Residual junction potential of a concentrated equitransferent bridge

Problem

A plating bath is in liquid contact with the salt bridge of a reference electrode. The bridge contains a 1:1 salt at concentration cₛ, and its two ions have the same mobility u. No current flows through the junction. Derive by two independent methods that, to leading order at large cₛ,

φ_bridge − φ_bath = (RT/F)(S/B) ln(B/L),   (1)

where

B = 2ucₛ,   S = Σ_b sgn(zᵢ)uᵢcᵢ,   L = Σ_b |zᵢ|uᵢcᵢ.   (2)

Evaluate the result for a model of a 4 M potassium chloride bridge against a 0.1 M nickel sulfate bath, and state what each route assumes.

Conventions

Here φ is the inner electric potential of a solution, R the gas constant, T the temperature and F the Faraday constant. Ion i has the signed charge number zᵢ. Its mobility uᵢ is positive and is the drift speed relative to the solvent per unit field in a solution of uniform composition. The two bridge ions carry the labels + and −.

The symbol Σ is a sum over all ions, and Σ_b is a sum over the ions of the bath. The concentration of a bath ion is cᵢ in the bulk of the bath and zero in the bulk of the bridge. A bridge ion has concentration zero in the bath and cₛ in the bridge. The local concentration of any ion inside the junction is nᵢ. The bath is neutral, so Σ_b zᵢcᵢ = 0. With these definitions FB is the conductivity of the bridge and FL that of the bath.

The junction is planar, and the coordinate x runs from the bath to the bridge. The reduced potential is ψ = F(φ − φ_bath)/RT. It is zero in the bath, and its value in the bridge is called Ψ. Write

ε = L/B,   h = ln(B/L),   Ψ₀ = (S/B) ln(B/L) = (S/L)εh.

Large cₛ means ε → 0 with the bath composition and the mobilities held fixed. The words "to leading order" mean that Ψ/Ψ₀ → 1 in this limit when S ≠ 0. The constants implied by the symbol O( ) may depend on the bath and on the mobilities, but not on cₛ or on position.

Both routes use the following integral, for positive and unequal a and b:

∫₀¹ dy/[a(1 − y) + by] = ln(b/a)/(b − a).   (3)

Route 1. Transference numbers along a mixing line

The method is to obtain a thermodynamic condition on each slice of the junction and to integrate it along a prescribed sequence of compositions.

Step 1a. The current in terms of electrochemical potentials.

In an ideal solution the electrochemical potential of ion k is

μₖ = μₖ° + RT ln(nₖ/c°) + zₖFφ,

where the standard potential μₖ° and the standard concentration c° are constants. At uniform temperature and pressure the molar fluxes relative to the solvent are taken to be linear in the gradients of these potentials:

Jᵢ = −Σₖ aᵢₖ dμₖ/dx.

The coefficients aᵢₖ depend on the local composition and not on the gradients. In the absence of a magnetic field Onsager's reciprocal relations give aᵢₖ = aₖᵢ. The current density is

I = F Σᵢ zᵢJᵢ = −F Σₖ (Σᵢ zᵢaᵢₖ) dμₖ/dx.

Step 1b. The coefficients in terms of mobilities.

Apply a field E to a uniform solution that has the composition of the slice considered. There dμᵢ/dx = −zᵢFE, so that Jₖ = FE Σᵢ aₖᵢzᵢ. By the definition of the mobility the same flux is sgn(zₖ)uₖnₖE. Comparison gives

F Σᵢ aₖᵢzᵢ = sgn(zₖ)uₖnₖ.

By reciprocity the left side is the coefficient that appears in the current, and hence

I = −Σₖ sgn(zₖ)uₖnₖ dμₖ/dx.

Define the local quantities

ℓ = Σ |zₖ|uₖnₖ,   s = Σ sgn(zₖ)uₖnₖ,   tₖ = |zₖ|uₖnₖ/ℓ.

The tₖ are the transference numbers, and their sum is 1. The current becomes I = −ℓ Σ (tₖ/zₖ) dμₖ/dx. Zero current therefore requires, across every slice,

Σ (tₖ/zₖ) dμₖ = 0.   (4)

A charge F carried through the slice by migration moves tₖ/zₖ moles of ion k in the direction of the current. Equation (4) says that the Gibbs energy of this transfer vanishes at open circuit.

Step 1c. The potential step across a slice.

Insert dμₖ = RT dnₖ/nₖ + zₖF dφ in (4). The electrical terms add up to F dφ, because the transference numbers add up to 1. In the chemical terms, (tₖ/zₖ)/nₖ = sgn(zₖ)uₖ/ℓ. With mobilities that do not depend on composition,

dψ = −Σ sgn(zₖ)uₖ dnₖ/ℓ = −ds/ℓ.   (5)

To integrate (5) one needs the relation between s and ℓ through the junction.

Step 1d. The mixing line.

Henderson's premise is that each slice is a mixture of the two bulk solutions. Let ξ be the fraction of bridge solution in the slice, rising from 0 in the bath to 1 in the bridge. Then

nᵢ = (1 − ξ)cᵢ for bath ions,   n₊ = n₋ = ξcₛ.   (6)

Every such mixture is neutral. The bridge ions contribute (u − u)ξcₛ = 0 to s and 2uξcₛ = Bξ to ℓ, so that

s = (1 − ξ)S,   ℓ = L(1 − ξ) + Bξ.

The bridge salt thus adds to the denominator of (5) and adds nothing to its numerator. Since ds = −S dξ, equations (5) and (3) give the potential of route 1:

Ψ₁ = S ∫₀¹ dξ/[L(1 − ξ) + Bξ] = [S/(B − L)] ln(B/L).   (7)

This is Henderson's formula for an equitransferent bridge. The function ξ(x) has dropped out, so the result is independent of the thickness of the junction and of the way the mixtures are spaced across it.

Step 1e. The concentrated bridge.

Write B − L = B(1 − ε). Then

Ψ₁ = Ψ₀/(1 − ε) = Ψ₀ + O(ε²h).   (8)

Hence Ψ₁/Ψ₀ → 1, and multiplication by RT/F gives (1). The leading term falls short of (7) by the fraction ε of the latter.

The factor ln(B/L)/(B − L) is positive, so Ψ₁ has the sign of S. For a bath of a single symmetric salt, S is positive when the cation is the more mobile ion, and the bridge is then positive with respect to the bath.

Route 2. Steady diffusion through a layer

The method is to treat the transport equations as a boundary-value problem. No concentration profile is prescribed, and no result of route 1 is used.

Step 2a. The equations.

The junction is a layer of thickness w in which the solvent is at rest. Its faces are held at the compositions of the bath and of the bridge. Put y = x/w, let a prime denote d/dy, and let ⟨f⟩ be the integral of f over y from 0 to 1.

Each ion obeys the Nernst–Planck equation, with its diffusion coefficient given by the Einstein relation:

Jᵢ = −Dᵢ(dnᵢ/dx + zᵢnᵢ dψ/dx),   Dᵢ = RTuᵢ/(|zᵢ|F).

In a steady state without reactions each Jᵢ is independent of position. Define the constants jᵢ = Jᵢw/Dᵢ, which have the dimension of a concentration. Then

nᵢ′ + zᵢnᵢψ′ = −jᵢ.   (9)

The layer is taken to be neutral at each point:

Σ zᵢnᵢ = 0.   (10)

The current is proportional to Σ zᵢDᵢjᵢ, and zᵢDᵢ is proportional to sgn(zᵢ)uᵢ. Zero current therefore means

u(j₊ − j₋) + Σ_b sgn(zᵢ)uᵢjᵢ = 0.   (11)

The thickness w appears neither in (9)–(11) nor in the boundary values, so Ψ does not depend on it.

Step 2b. Two first integrals.

Add the equations (9) for all ions. The field term vanishes by (10), so the total concentration N = Σ nᵢ has a constant slope. Its boundary values fix it:

N = N₀(1 − y) + 2cₛy,   N₀ = Σ_b cᵢ.   (12)

Next multiply (9) by zᵢ and add. This time the derivative term vanishes by (10), which leaves

Γψ′ = g,   with Γ = Σ zᵢ²nᵢ and g = −Σ zᵢjᵢ.   (13)

The quantity Γ is twice the local ionic strength, and g is a constant. The bridge ions enter g through the difference j₊ − j₋, which (11) eliminates:

g = Σ_b [sgn(zᵢ)uᵢ/u − zᵢ] jᵢ.   (14)

The potential is then Ψ = g⟨1/Γ⟩, and it remains to find g and Γ.

Step 2c. The fluxes in terms of the potential.

With an integrating factor, (9) reads [nᵢ exp(zᵢψ)]′ = −jᵢ exp(zᵢψ). A bath ion has nᵢ = cᵢ at y = 0 and nᵢ = 0 at y = 1. Integration over the whole layer, and then from y to 1, gives

jᵢ = cᵢ/⟨exp(zᵢψ)⟩,   nᵢ(y) = jᵢ ∫ exp{zᵢ[ψ(η) − ψ(y)]} dη,   (15)

where η runs from y to 1. A bridge ion has the boundary values 0 and cₛ, and integration over the layer gives

j₊ = −cₛ/⟨exp(ψ − Ψ)⟩,   j₋ = −cₛ/⟨exp(Ψ − ψ)⟩.   (16)

The bath concentrations in (15) are not negative. Neither are n₊ and n₋, because n₊ exp(ψ) and n₋ exp(−ψ) start from zero and have positive slopes. If Z is the largest of the |zᵢ|, it follows that

N ≤ Γ ≤ Z²N.

In particular Γ is positive. By (13), ψ then runs monotonically from 0 to Ψ, and Ψ has the sign of g.

Step 2d. The potential tends to zero.

Reversing the sign of every charge number reverses ψ, g and S and exchanges the two bridge ions. It is therefore enough to treat Ψ ≥ 0, for which 0 ≤ ψ ≤ Ψ.

By (15), a bath cation then has jᵢ ≤ cᵢ and a bath anion has jᵢ ≥ cᵢ. The sum over bath ions in (11) is consequently at most S. By (11) and (16) this sum equals u(j₋ − j₊), so

(B/2)[1/⟨exp(ψ − Ψ)⟩ − 1/⟨exp(Ψ − ψ)⟩] ≤ S.

The first term in the bracket is at least 1. Put m = ⟨Ψ − ψ⟩, which is not negative. Jensen's inequality for the convex exponential function gives ⟨exp(Ψ − ψ)⟩ ≥ exp(m), so the second term is at most exp(−m). Therefore

1 − exp(−m) ≤ 2S/B.   (17)

A positive Ψ makes m positive and so requires S > 0. By the symmetry just noted, a negative Ψ requires S < 0. Thus Ψ = 0 when S = 0, in agreement with (1).

For B > 2S, inequality (17) gives m ≤ −ln(1 − 2S/B), so the product cₛm stays bounded as cₛ grows. Integration by parts and (13) give a second expression for m:

m = ⟨yψ′⟩ = g⟨y/Γ⟩.

Once 2cₛ exceeds N₀, we have Γ ≤ 2Z²cₛ throughout the layer, and so m ≥ g/(4Z²cₛ). Hence g ≤ 4Z²cₛm, and g stays bounded too. Finally Γ ≥ N, together with (12) and (3), gives

Ψ ≤ g ln(2cₛ/N₀)/(2cₛ − N₀).

For either sign of Ψ we have thus shown that Ψ = O(εh), which tends to zero.

Step 2e. Evaluation.

Because ψ is monotonic, each exponential in (15) lies between exp(−Z|Ψ|) and exp(Z|Ψ|). Uniformly across the layer, the bath ions therefore have

jᵢ = cᵢ[1 + O(Ψ)],   nᵢ = cᵢ(1 − y)[1 + O(Ψ)].

Insert the fluxes in (14). The term Σ_b zᵢcᵢ vanishes because the bath is neutral, and what remains is

ug = S + O(Ψ).

The bridge ions have z² = 1, so Γ = N + Σ_b (zᵢ² − 1)nᵢ. With (12) this becomes

uΓ = By + Λ(1 − y)[1 + O(Ψ)],   where Λ = u Σ_b zᵢ²cᵢ.

The integral of 1/(uΓ) lies between the two values obtained by replacing the factor 1 + O(Ψ) with its upper and its lower bound. Each of these is an integral of the form (3). Hence

Ψ = ug⟨1/(uΓ)⟩ = [S + O(Ψ)] [ln(B/Λ) + O(Ψ)] / (B − Λ[1 + O(Ψ)]).

Step 2d showed that Ψ = O(εh). The potential of route 2 is therefore

Ψ₂ = (S/B) ln(B/Λ) + O(ε²h²).   (18)

The ratio Λ/L does not contain cₛ. Splitting the logarithm as ln(B/Λ) = ln(B/L) − ln(Λ/L) gives

Ψ₂ = Ψ₀ − (S/B) ln(Λ/L) + O(ε²h²).   (19)

The first term is of order εh and the second of order ε. For S ≠ 0,

Ψ₂/Ψ₀ = 1 − ln(Λ/L)/h + O(εh),

which tends to 1. Multiplication by RT/F gives (1) for the second time.

The two routes thus share the term in (ln cₛ)/cₛ. They differ in the term in 1/cₛ, that is, in the constant under the logarithm. By the Einstein relation,

Λ/L = D/D_b,   with D_b = Σ_b zᵢ²cᵢDᵢ / Σ_b zᵢ²cᵢ,

where D is the diffusion coefficient of the bridge ions. The terms in 1/cₛ agree as well when this weighted mean D_b of the bath equals D.

Step 2f. A closed form for a symmetric bath salt.

To compare the routes at finite cₛ, let the bath contain one salt with charge numbers +z and −z, and keep the terms of first order in ψ in (15). The fluxes become jᵢ = cᵢ(1 − zᵢ⟨ψ⟩), and (14) gives

ug = S + (Λ − L)⟨ψ⟩.

The first-order changes of the two bath concentrations are proportional to zᵢ, so they cancel in Γ. To this order uΓ = Λ(1 − y) + By. With r = B/Λ, integration of (13) gives

ψ(y) = Ψ ln[1 + (r − 1)y]/ln r,   Ψ = ug ln r/(B − Λ).

The mean of this profile is ⟨ψ⟩ = Ψ[r/(r − 1) − 1/ln r]. Insert it in the expression for ug and solve the resulting linear equation for Ψ:

Ψ₂ ≈ S ln r / (B − Λ − (Λ − L)[r ln r/(r − 1) − 1]).   (20)

The terms dropped from g and Γ are of second order in Ψ. Formula (20) reduces to (18) at large B, and it coincides with (7) when Λ = L.

Numerical example

Take a model of a bath for plating nickel contacts on a wafer, with nickel sulfate at c = 0.1 mol/L, and a potassium chloride bridge with cₛ = 4 mol/L. The temperature is 298.15 K, so RT/F = 25.69 mV. Both salts are treated as fully dissociated and ideal. The following mobilities are assumed parameters, and the potentials obtained from them are those of the model:

K⁺ and Cl⁻: u = 7.5 × 10⁻⁸ m²/(V s)
Ni²⁺: u_Ni = 5 × 10⁻⁸ m²/(V s)
SO₄²⁻: u_SO4 = 8 × 10⁻⁸ m²/(V s)

The bath ions have charge numbers +2 and −2. The size of the charge number enters L once and Λ twice, and it does not enter S:

B = 2ucₛ = 6.00 × 10⁻⁴ mol/(m V s)
S = (u_Ni − u_SO4)c = −3.00 × 10⁻⁶ mol/(m V s)
L = 2(u_Ni + u_SO4)c = 2.60 × 10⁻⁵ mol/(m V s)
Λ = 8uc = 6.00 × 10⁻⁵ mol/(m V s)

Hence S/B = −0.00500, B/L = 23.1 and h = 3.14. Equation (1) gives

φ_bridge − φ_bath = −0.403 mV.

The bridge is negative with respect to the bath, because the anion of the model bath is more mobile than its cation.

Henderson's formula (7) gives −0.421 mV, and the leading term falls short of this by ε = 4.33 percent. For the steady layer, r = 10, and (20) gives −0.364 mV. A numerical solution of (9)–(11) for the four ions, with no expansion in ψ, gives −0.364 mV and agrees with (20) to better than one part in a thousand.

Multiplying all concentrations by a common factor leaves Ψ unchanged in both routes. The limit ε → 0 can therefore be approached by diluting the bath at fixed cₛ. The values of φ_bridge − φ_bath are then:

c = 0.1 mol/L: −0.403 mV from (1), −0.421 mV from (7), −0.364 mV from (20)
c = 0.01 mol/L: −0.0699 mV from (1), −0.0702 mV from (7), −0.0610 mV from (20)
c = 0.001 mol/L: −0.00995 mV from (1), −0.00995 mV from (7), −0.00891 mV from (20)

In the last line Ψ₁/Ψ₀ = 1.0004 and Ψ₂/Ψ₀ = 0.896. The second ratio is to be compared with 1 − ln(Λ/L)/h = 0.892, which follows from (19). Route 1 approaches the leading term with a relative difference of order ε, and route 2 with one of order 1/h. In this model Λ/L = 2.31 exceeds 1, so the second term of (19) reduces the magnitude of the potential.

As the bath is diluted, Ψ₁/Ψ₀ settles quickly on 1, whereas Ψ₂/Ψ₀ falls through 1, passes a minimum and climbs back only slowly, along the curve 1 − ln(Λ/L)/h. The figure shows these ratios, from (7) and (20), against the nickel sulfate concentration c, with the bridge held at cₛ = 4 mol/L and the mobilities of the model.

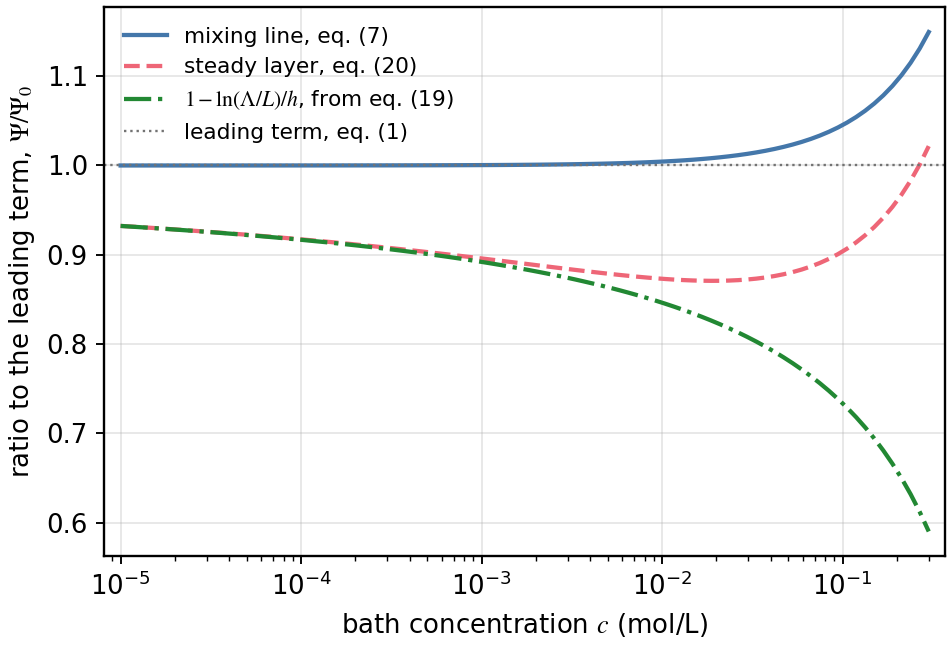

What each route assumes

Premises of both routes.

(a) The junction is planar, at uniform temperature and pressure, and carries no current.

(b) The solution is ideal, with one solvent throughout. The standard potentials are constant, and the ions neither associate nor react.

(c) The mobilities are independent of composition, from the bath up to the full bridge concentration.

(d) Every slice is electrically neutral. Route 1 has this through the mixtures (6), and route 2 imposes it as (10).

(e) The bridge salt is of the 1:1 type, and its ions have equal mobilities.

(f) The limit is ε → 0 at fixed bath composition.

An ion common to both solutions is covered by splitting it into a bath part and a bridge part with the same charge number and mobility. This is allowed because s and ℓ are linear in the concentrations, and (9)–(11) are linear in the concentrations and fluxes for a given ψ.

Further premises of route 1.

The fluxes are linear in the gradients of the electrochemical potentials, and the coefficients obey Onsager's relations. The cross coefficients aᵢₖ with i ≠ k need not vanish, since they enter through the measurable combinations found in step 1b. The compositions lie on the mixing line (6). This is prescribed and is not deduced from a transport equation. No steady state is required, because (5) holds at each instant. Under these premises (7) holds for any ratio B/L, and (1) follows when ε ≪ 1.

Further premises of route 2.

Each ion moves under the gradient of its own electrochemical potential alone, as the Nernst–Planck equation with the Einstein relation expresses. The solvent is at rest, the compositions at the two faces are fixed, and the layer is in a steady state. The profiles follow from these premises. Equation (18) requires εh ≪ 1, and its replacement by (1) requires in addition that h ≫ |ln(Λ/L)|.

Where the premises part.

Multiply (9) by sgn(zᵢ)uᵢ, add over all ions and use (11). The result is s′ + ℓψ′ = 0, which is (5). The two routes therefore obey the same local law, and they integrate it along different sequences of compositions.

To see that the sequences differ, insert the mixing line (6) and dψ = S dξ/ℓ in (9). For a bath ion this gives

jᵢ = cᵢξ′[1 − zᵢ(1 − ξ)S/ℓ].

Compare a bath cation with a bath anion. Their brackets are equal at ξ = 1 and, for S ≠ 0, unequal at ξ = 0. Whatever the function ξ(y), the two fluxes cannot both be independent of position. The mixing line is thus not a steady state of (9), and the second term of (19) measures the difference between the two junctions at order 1/cₛ.

The role of equal mobilities.

Let the bridge ions have the mobilities u₊ = u(1 + δ) and u₋ = u(1 − δ), which leaves B unchanged. On the mixing line s = (1 − ξ)S + ξδB, and the integration of step 1d gives

Ψ₁ = [(S − δB)/(B − L)] ln(B/L).   (21)

For δ ≠ 0 this behaves as −δ ln(B/L) at large cₛ and does not tend to zero. Premise (e) must therefore hold to the extent that |δ| ≪ |S|/B, and in the example |S|/B = 0.00500. With an assumed mismatch δ = −0.02, equation (21) gives 1.26 mV in place of −0.421 mV, a potential of larger magnitude and opposite sign.